\section*{Weak polarity and bond breaking at the (001) surfaces of a II--IV perovskite}

\subsection*{Question and premises}

I want the charges of the atomic planes in a cubic perovskite ABO$_3$ cut along (001), with A divalent and B tetravalent. In the fully ionic limit the charges are $+2$, $+4$ and $-2$, so the AO and BO$_2$ planes are both neutral. Covalent electron transfer makes them charged. I want to show that cutting the bonds then leaves on the outer plane the charge that removes the mean electric field, while the bands stay filled as before.

My premises are these.

\begin{enumerate}
\item The atoms sit on ideal cubic perovskite sites with lattice constant $a$, also at the surface. The surface is a flat, complete AO or BO$_2$ plane.
\item A bond is a nearest-neighbour A--O or B--O pair. Relative to the ionic limit, each B--O bond moves $D$ electrons from O to B, and each A--O bond moves $D'$ electrons from O to A.
\item A bond that survives the cut keeps its bulk value of $D$ or $D'$. A cut bond transfers nothing.
\item The slab is insulating, and its gap stays open while the covalent coupling is switched on from zero to its full value.
\item For the electrostatics each plane is a uniformly charged sheet, the charges are rigid, and there is no external field.
\end{enumerate}

Atomic charges $Q$ and plane charges $q$ are in units of the elementary charge $e$. Plane charges are counted per surface cell of area $a^2$. A positive $D$ makes B less positive and O less negative.

\subsection*{What a transfer per bond means}

First I check that a fractional transfer is compatible with completely filled states. Take one filled O orbital and one empty cation orbital, orthonormal, with energies $-\Delta/2$ and $+\Delta/2$ and coupling $-t$, where $\Delta>0$:
\begin{equation}
H=\begin{pmatrix}-\Delta/2 & -t\\ -t & \Delta/2\end{pmatrix},\qquad
S=\sqrt{\Delta^2+4t^2}.
\end{equation}
The eigenvalues are $\pm S/2$. The projector on the lower state is $P=\tfrac12-H/S$, because this expression gives 1 on the lower eigenvector and 0 on the upper one. Its cation element is $\tfrac12-\Delta/(2S)$. Two electrons in the lower state therefore put
\begin{equation}
D_{\rm pair}=1-\frac{\Delta}{\sqrt{\Delta^2+4t^2}}
\label{eq:pair}
\end{equation}
electrons on the cation. This number varies continuously with $t$, while the lower state holds two electrons throughout. For small $t/\Delta$ it becomes $2t^2/\Delta^2$.

The same limit shows how transfers can add over bonds. Let many filled O orbitals $o$ couple to many empty cation orbitals $c$ with elements $t_{co}$, and let there be no coupling within either set. With $\Delta_{co}=\varepsilon_c-\varepsilon_o>0$, first-order perturbation theory mixes into each filled orbital the amplitudes $-t_{co}/\Delta_{co}$. Summing the squares over the filled orbitals, with a factor 2 for spin, gives
\begin{equation}
n_c=\sum_o \frac{2|t_{co}|^2}{\Delta_{co}^2}.
\end{equation}
This is a sum over pairs. Removing an oxygen atom deletes its own terms and leaves the others unchanged if their $t_{co}$ and $\Delta_{co}$ are unchanged. To this order, then, premise 3 amounts to keeping the bulk couplings and energy differences on the surviving bonds.

\subsection*{Counting the bonds}

I place the atoms of one cell, in units of $a$, at
\begin{equation}
\begin{aligned}
&\text{A}:(0,0,0),\qquad \text{O}_1:(\tfrac12,\tfrac12,0),\\
&\text{B}:(\tfrac12,\tfrac12,\tfrac12),\qquad
\text{O}_2:(\tfrac12,0,\tfrac12),\qquad \text{O}_3:(0,\tfrac12,\tfrac12).
\end{aligned}
\end{equation}
The AO planes lie at integer heights and the BO$_2$ planes at half-integer heights, so neighbouring planes are $d=a/2$ apart. The B--O bond length is $a/2$ and the A--O bond length is $a/\sqrt2$. Reading off the neighbours:

\begin{itemize}
\item A has 4 O neighbours in its own plane, 4 in the plane above and 4 in the plane below.
\item B has 4 O neighbours in its own plane, 1 above and 1 below.
\item O$_1$, in the AO plane, has four A neighbours in its own plane, one B above and one B below.
\item O$_2$ and O$_3$, in the BO$_2$ plane, each have two B neighbours in their own plane, two A above and two A below.
\end{itemize}

Every bond lies within one plane or joins two adjacent planes. A cut between two planes therefore changes the bond count of the two planes facing the cut and of no others.

\subsection*{Bulk charges}

A takes part in 12 bonds, B in 6, and each O in 2 bonds to B and 4 to A. Hence
\begin{equation}
Q_{\rm A}=2-12D',\qquad Q_{\rm B}=4-6D,\qquad Q_{\rm O}=-2+2D+4D'.
\label{eq:atoms}
\end{equation}
The sum $Q_{\rm A}+Q_{\rm B}+3Q_{\rm O}$ vanishes, as it must for a neutral cell. The plane charges are
\begin{equation}
\begin{aligned}
q_{\rm AO}&=Q_{\rm A}+Q_{\rm O}=2D-8D',\\
q_{\rm BO_2}&=Q_{\rm B}+2Q_{\rm O}=-(2D-8D').
\end{aligned}
\end{equation}
It pays to define
\begin{equation}
\tau=D-4D',
\label{eq:tau}
\end{equation}
so that the bulk planes carry $+2\tau$ and $-2\tau$. Here $\tau$ is the net number of electrons that the bonds across one gap between planes move from AO to BO$_2$. Per surface cell, one B--O bond moves $D$ electrons from the O of the AO plane to B, and four A--O bonds move $4D'$ electrons from the O of the BO$_2$ plane to A. Bonds within a plane leave its total charge unchanged. A bulk plane borders two gaps and so carries twice $\tau$ in magnitude. The crystal is weakly polar along (001) when $\tau\neq0$: its planes are charged although their formal charges vanish.

\subsection*{Charges after the cut}

At an AO termination the outer A loses 4 bonds and the outer O loses its bond to one B:
\begin{equation}
q^{\rm s}_{\rm AO}=(2-8D')+(-2+D+4D')=D-4D'=\tau .
\label{eq:aos}
\end{equation}
At a BO$_2$ termination B loses 1 bond, and each of the two O atoms loses 2 bonds to A:
\begin{equation}
q^{\rm s}_{\rm BO_2}=(4-5D)+2(-2+2D+2D')=-(D-4D')=-\tau .
\label{eq:bos}
\end{equation}
Each outer plane keeps half of its bulk charge. The plane below it has lost no bond and keeps its full bulk charge. In terms of gaps, the outer plane borders one gap instead of two.

\subsection*{The compensation condition}

Now I ask, without using the bond model, what charge the outer plane must carry. Let its charge be $s$. Let the planes below it carry $-q,+q,-q,\dots$, where $q$ is the bulk charge of the outer plane's type. The $z$ axis points from this surface into the slab. The field outside is zero, so Gauss's law gives the field in the gap after the $p$-th plane as
\begin{equation}
E_p=\frac{e}{\varepsilon_0a^2}\sum_{k=1}^{p}q_k
=\frac{e}{\varepsilon_0a^2}\times
\begin{cases}
s, & p\ \text{odd},\\
s-q, & p\ \text{even}.
\end{cases}
\label{eq:gauss}
\end{equation}
All gaps have the same width, so the mean field over one period is
\begin{equation}
\bar E=\frac{e}{\varepsilon_0a^2}\left(s-\frac q2\right).
\end{equation}
If $\bar E\neq0$, the potential difference across the slab grows in proportion to its thickness. It stays bounded if
\begin{equation}
s=\frac q2 .
\label{eq:cond}
\end{equation}
For AO, $q=2\tau$ and the condition asks for $s=\tau$, which is \eqref{eq:aos}. For BO$_2$, $q=-2\tau$ and it asks for $s=-\tau$, which is \eqref{eq:bos}. Both terminations meet the condition for every $D$ and $D'$, so nothing has to be tuned.

I can see the same thing in one step. Cut an imagined surface through any gap of the finished slab and add up the charge to its left. The formal charges of complete planes add to zero. Bonds with both ends on the left move charge within the left part and drop out. What remains is the transfer across the chosen gap: $+\tau$ if the last plane on the left is AO, and $-\tau$ if it is BO$_2$. The field therefore alternates between two opposite values throughout the slab.

\subsection*{The band filling}

It remains to check that this compensation needs no added electrons or holes. Consider a slab with $m$ AO planes and $n$ BO$_2$ planes. Per surface cell it contains $m+2n$ oxygen atoms. I count 2 valence electrons from each A, 4 from each B and four 2p electrons from each O:
\begin{equation}
N_{\rm e}=m(2+4)+n(4+2\cdot4)=6(m+2n).
\end{equation}
The O 2p orbitals number $3(m+2n)$ and hold $6(m+2n)$ electrons. In the ionic limit they are filled and the cation valence orbitals are empty, whatever $m$ and $n$ are.

Now I switch on the covalent coupling. By premise 4 no level crosses the gap, so the number of states below it stays $3(m+2n)$ at each wave vector. The number of electrons is fixed as well. The states below the gap remain filled and those above it remain empty. What changes is the weight of the filled states on the cations, as in \eqref{eq:pair}, and this weight is what $D$ and $D'$ describe. The half charge on the outer plane is thus a change in the composition of filled states. The occupation of the bands is the same as in the ionic limit.

\subsection*{Where the II--IV valence enters}

To see which premise carries the result, I let A have formal charge $z$ and B formal charge $6-z$, with the same bonds. The AO plane then has formal charge $z-2$. Its bulk and outer charges become
\begin{equation}
q_{\rm AO}=z-2+2\tau,\qquad q^{\rm s}_{\rm AO}=z-2+\tau .
\end{equation}
Bond cutting halves the covalent part and leaves the formal part whole. The excess over the required half is
\begin{equation}
q^{\rm s}_{\rm AO}-\frac{q_{\rm AO}}2=\frac{z-2}{2}.
\label{eq:excess}
\end{equation}
For the BO$_2$ termination the same steps give the opposite sign. The excess contains neither $D$ nor $D'$, so covalency cannot remove it in this model. It vanishes for $z=2$. For $z=3$ the AO surface would need half an extra electron per surface cell, and the BO$_2$ surface half a hole. Self-compensation by bond breaking therefore rests on the zero formal charge of the planes.

\subsection*{Potential across a slab}

For the illustration I take a slab of $N$ formula units per surface cell, with AO on the left and BO$_2$ on the right. It has $2N$ planes and $2N-1$ gaps. The field in successive gaps is $+E_1,-E_1,\dots,+E_1$ with
\begin{equation}
E_1=\frac{\tau e}{\varepsilon_0a^2},\qquad
V_1=E_1\,\frac a2=\frac{\tau e}{2\varepsilon_0a}.
\label{eq:v1}
\end{equation}
The contributions cancel in pairs and one gap is left over. The potential on the left exceeds that on the right by
\begin{equation}
V_{\rm left}-V_{\rm right}=V_1 ,
\label{eq:cut}
\end{equation}
independent of $N$.

For comparison I keep the bulk charges $\pm2\tau$ on the outer planes too. The field is then $2E_1$ in the $N$ gaps that follow an AO plane and have a BO$_2$ plane on their right, and zero in the other $N-1$ gaps. This gives
\begin{equation}
(V_{\rm left}-V_{\rm right})_{\rm bulk\ charges}=2NV_1 ,
\label{eq:uncut}
\end{equation}
which grows linearly with thickness. Bond breaking lowers the potential difference by the factor $2N$.

\subsection*{Numerical illustration: BaZrO$_3$(001)}

With A = Ba and B = Zr, I use the compiled lattice constant $a=4.191$ \AA{} (listed by Evaestov 2010, room temperature presumed). For the transfers I assume $D=0.25$ per Zr--O bond and $D'=0.02$ per Ba--O bond. The charges, fields and potentials below are results of this model.

From \eqref{eq:atoms} the bulk atomic charges are
\begin{equation}
Q_{\rm Ba}=1.76,\qquad Q_{\rm Zr}=2.50,\qquad Q_{\rm O}=-1.42.
\end{equation}
Equation \eqref{eq:tau} gives $\tau=0.170$. A bulk BaO plane carries $+0.340$ and a bulk ZrO$_2$ plane $-0.340$ elementary charges per surface cell. After the cut an outer BaO plane carries $+0.170$ and an outer ZrO$_2$ plane $-0.170$. The outer sheets have charge densities of magnitude
\begin{equation}
\frac{\tau e}{a^2}=0.155\ \mathrm{C\,m^{-2}} .
\end{equation}
From \eqref{eq:v1} the field between neighbouring planes and the potential step across one gap are
\begin{equation}
E_1=17.5\ \mathrm{V\,nm^{-1}},\qquad V_1=3.67\ \mathrm{V}.
\end{equation}
For a slab of $N=10$ formula units per surface cell, \eqref{eq:cut} leaves a potential difference of $3.67$ V between the two sides. With bulk charges on the outer planes, \eqref{eq:uncut} would give $73.4$ V.

Cutting the bonds halves the charge of the outer plane, and this removes the mean field. The figure shows the resulting potential drop across the first four gaps of this slab, counted from the outer BaO plane, for $a=4.191$ \AA{}, $D=0.25$ and $D'=0.02$. With the halved charge the drop returns to zero at every second plane, whereas with the bulk charge it climbs by $2V_1$ in every second gap and never comes back.

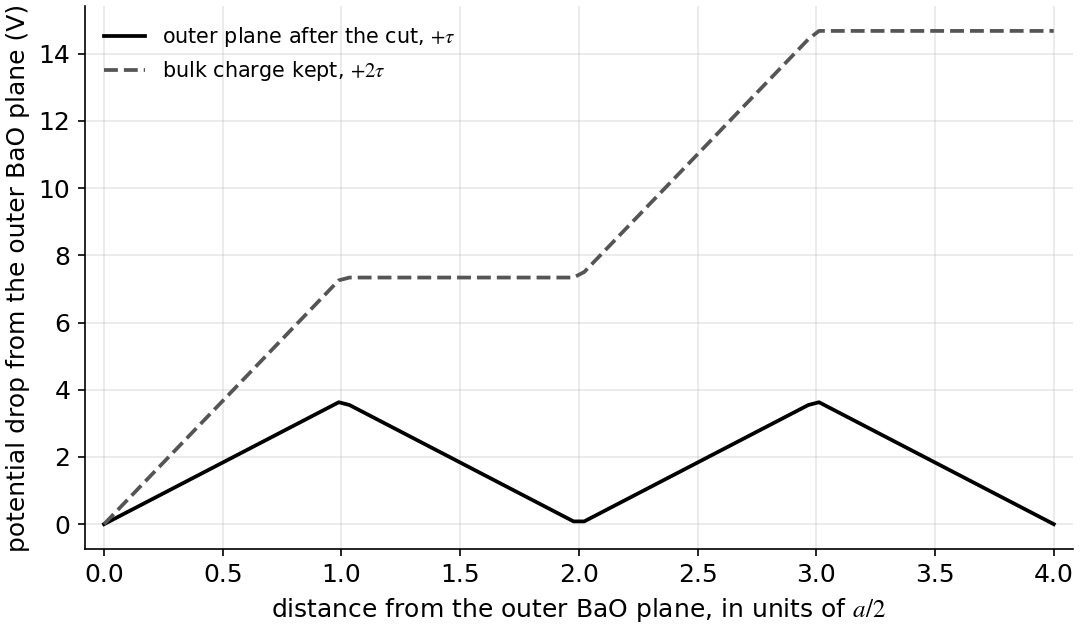

